# Critical radius and barrier of a two-dimensional island: the three-atom model

A circular one-layer island on a terrace has, at supersaturation $\Delta\mu>0$ per atom,

$$r^*=\frac{a\beta}{\Delta\mu},\qquad i^*=\frac{\pi a\beta^2}{\Delta\mu^2},\qquad G^*=\frac{\pi a\beta^2}{\Delta\mu}.$$

Here $a$ is the area per atom and $\beta$ the step free energy per length, taken as independent of radius and direction. A lattice model whose critical island is a triangle of three atoms gives the same three quantities by counting bonds.

## The general statement

An island of $i$ atoms covers the area $ia=\pi r^2$. Moving $i$ atoms from the adatom gas into the island gains $i\,\Delta\mu$, and its edge costs $2\pi r\beta$:

$$G(i)=-i\,\Delta\mu+2\beta\sqrt{\pi a i}.$$

The condition $dG/di=0$ reads $\Delta\mu=\beta\sqrt{\pi a/i}$, which gives $i^*$. Then $r^*=\sqrt{i^*a/\pi}$ gives the radius. At $i^*$ the edge term is $2i^*\Delta\mu$, so $G^*=i^*\Delta\mu$. The edge term is concave in $i$, so this stationary point is a maximum.

## The lattice model

The model is a contact metal with a (111) surface, at $T=$ 600 K.

- Adatoms occupy a triangular lattice with assumed spacing $d=$ 0.28 nm, so $a=\sqrt3\,d^2/2$.
- Each nearest-neighbour pair lowers the energy by an assumed $J=$ 0.2 eV. An isolated adatom has energy zero.
- An atom in a complete layer has six neighbours and shares each bond with one of them, so its energy is $-3J$. We measure the chemical potential from there: $\mu=-3J+\Delta\mu$.
- $G$ refers to an island of fixed position and shape. It therefore contains no configurational entropy, and the step free energy equals the step energy.

For an island with $i$ atoms and $B$ bonds,

$$G=-BJ-i\mu=(3i-B)J-i\,\Delta\mu.$$

The first term is the step energy.

### Counting atoms and bonds

Take hexagons with threefold symmetry whose sides hold alternately $n$ and $n+1$ atoms. For $n=1$ this is the triangle of three atoms. Parallel to a long side, the rows hold $n+1,\dots,2n$ and then $2n-1,\dots,n$ atoms. That makes $2n$ rows and

$$i_n=\frac{n(3n+1)}2+\frac{n(3n-1)}2=3n^2 .$$

A row of $k$ atoms has $k-1$ bonds, so one bond direction contributes $3n^2-2n$ bonds. The threefold symmetry carries this direction into the other two, hence

$$B_n=9n^2-6n,\qquad 3i_n-B_n=6n .$$

The free energy follows, and completing the square gives its maximum:

$$G_n=6nJ-3n^2\Delta\mu=\frac{3J^2}{\Delta\mu}-3\,\Delta\mu\left(n-\frac{J}{\Delta\mu}\right)^2 .$$

When $J/\Delta\mu$ is a positive integer, the critical member of the family has

$$n^*=\frac{J}{\Delta\mu},\qquad i^*=\frac{3J^2}{\Delta\mu^2},\qquad G^*=\frac{3J^2}{\Delta\mu}.$$

For other values, the highest member is the one with $n$ nearest to $J/\Delta\mu$, and it lies below $3J^2/\Delta\mu$ by the squared term.

| $n$ | atoms | step energy | $G_n$ at $\Delta\mu=J$ (eV) | $G_n$ at $\Delta\mu=J/2$ (eV) |
|---|---|---|---|---|
| 0 | 0 | 0 | 0 | 0 |
| 1 | 3 | $6J$ | 0.600 | 0.900 |
| 2 | 12 | $12J$ | 0 | 1.20 |
| 3 | 27 | $18J$ | −1.80 | 0.900 |

Within the family, the critical member is the triangle at $\Delta\mu=J$ and the 12-atom hexagon at $\Delta\mu=J/2$.

## Comparison with the circle

Replace each hexagon by a circle of equal area, $r_n=n\sqrt{3a/\pi}$, and spread the step energy over its circumference:

$$\beta=\frac{6nJ}{2\pi r_n}=J\sqrt{\frac{3}{\pi a}} .$$

The number $n$ cancels, so one constant $\beta$ serves the whole family. Here it is 0.750 eV/nm. Inserting it into the circular formulas gives

$$\frac{\pi a\beta^2}{\Delta\mu^2}=\frac{3J^2}{\Delta\mu^2},\qquad \frac{\pi a\beta^2}{\Delta\mu}=\frac{3J^2}{\Delta\mu},$$

which are the lattice results. The radius agrees too, since $a\beta/\Delta\mu=(J/\Delta\mu)\sqrt{3a/\pi}=r_{n^*}$.

The plot below shows $G(i)$ of the circular island with this $\beta$, together with the lattice values $G_n$ for $n=1,2,3$, at $J=$ 0.2 eV and the two supersaturations. The lattice points lie on the circular curves, and the maximum of each curve falls on a member of the family: the triangle at $\Delta\mu=J$ and the hexagon with $n=2$ at $\Delta\mu=J/2$.

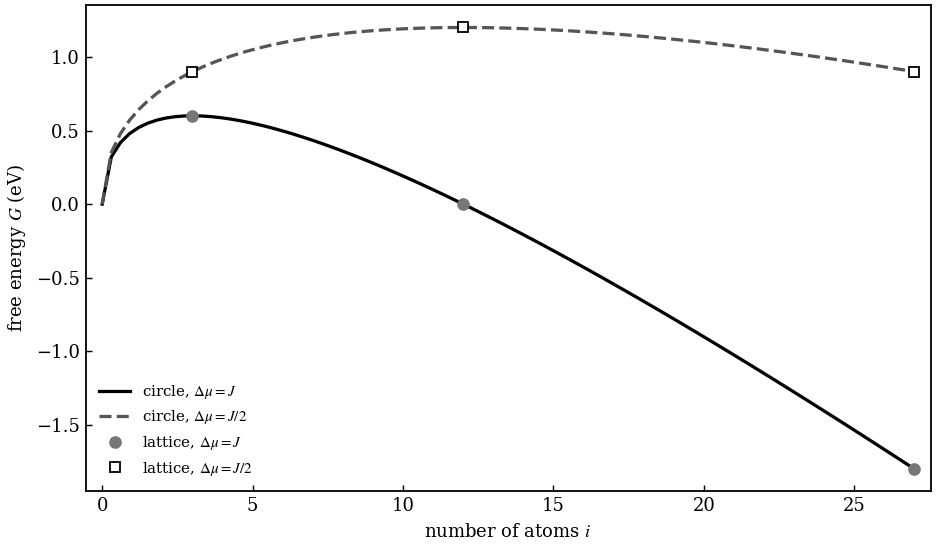

| from the circular formulas | $\Delta\mu=J$ | $\Delta\mu=J/2$ |
|---|---|---|
| $r^*$ (nm) | 0.255 | 0.509 |
| $i^*$ | 3 | 12 |
| $G^*$ (eV) | 0.600 | 1.20 |

### Using the energy of a straight step

An atom on a straight close-packed step lacks two of its six neighbours. Each missing neighbour costs $J/2$, so the step energy per length is $\beta_s=J/d=$ 0.714 eV/nm. This differs from $\beta$, because a hexagon has a longer perimeter than the circle of equal area.

With $\beta_s$, the radius formula gives the half-width of the hexagon. Its $2n$ rows each take a strip of width $a/d$, so the half-width is $na/d$, and at $n^*$ this equals $a\beta_s/\Delta\mu$. In the other two formulas $\pi$ becomes $2\sqrt3$:

$$i^*=\frac{2\sqrt3\,a\beta_s^2}{\Delta\mu^2},\qquad G^*=\frac{2\sqrt3\,a\beta_s^2}{\Delta\mu}.$$

So $\beta$ goes with $\pi$, and $\beta_s$ goes with $2\sqrt3$.

## Growth atom by atom

The family jumps from 0 to 3 to 12 atoms. At $\Delta\mu=J$ the barrier stays $3J$ when atoms join singly.

**No path is lower.** Every path passes through three atoms, which have at most three bonds. There $G\ge(9-3)J-3J=3J$.

**One path is no higher.** An added atom with $g$ new bonds changes $G$ by $(3-g)J-\Delta\mu=(2-g)J$.

1. The first three atoms form the triangle, with $G=2J,\,3J,\,3J$.
2. Complete the ring of six neighbours around one atom of the triangle, going round in order. Do the same for the second and the third atom.
3. Each new atom touches the atom being surrounded and a ring neighbour already in place. So $g\ge2$, and $G$ does not rise.
4. The path ends at the 12-atom hexagon with $G=0$.

This equality does not carry over to $\Delta\mu=J/2$. Harborth's theorem limits $i$ atoms on this lattice to $\lfloor 3i-\sqrt{12i-3}\rfloor$ bonds, which is 26 for $i=13$. Growth past 13 atoms therefore meets $G\ge13J-13J/2=13J/2$, above the family's $G^*=6J$.

## What the barrier means at 600 K

Treat the adatoms as a dilute ideal lattice gas, with coverage $\theta=e^{\mu/k_BT}$. At $\Delta\mu=0$ this is $\theta_{eq}=e^{-3J/k_BT}$, so $\Delta\mu=k_BT\ln(\theta/\theta_{eq})$.

The case $\Delta\mu=J$ needs $\theta/\theta_{eq}=$ 47.9. The coverage is then $\theta=$ 4.37 × 10⁻⁴, small compared with 1 as the dilute premise requires.

The barrier is $G^*=$ 11.6 $k_BT$. In an ideal gas of clusters at equilibrium with the adatoms, triangles of one orientation have the density per site

$$\theta^3e^{3J/k_BT}=e^{-G^*/k_BT},$$

which is 9.12 × 10⁻⁶. The left side counts three adatoms and three bonds; the right side uses the barrier. These numbers belong to the model with its assumed $J$ and $d$.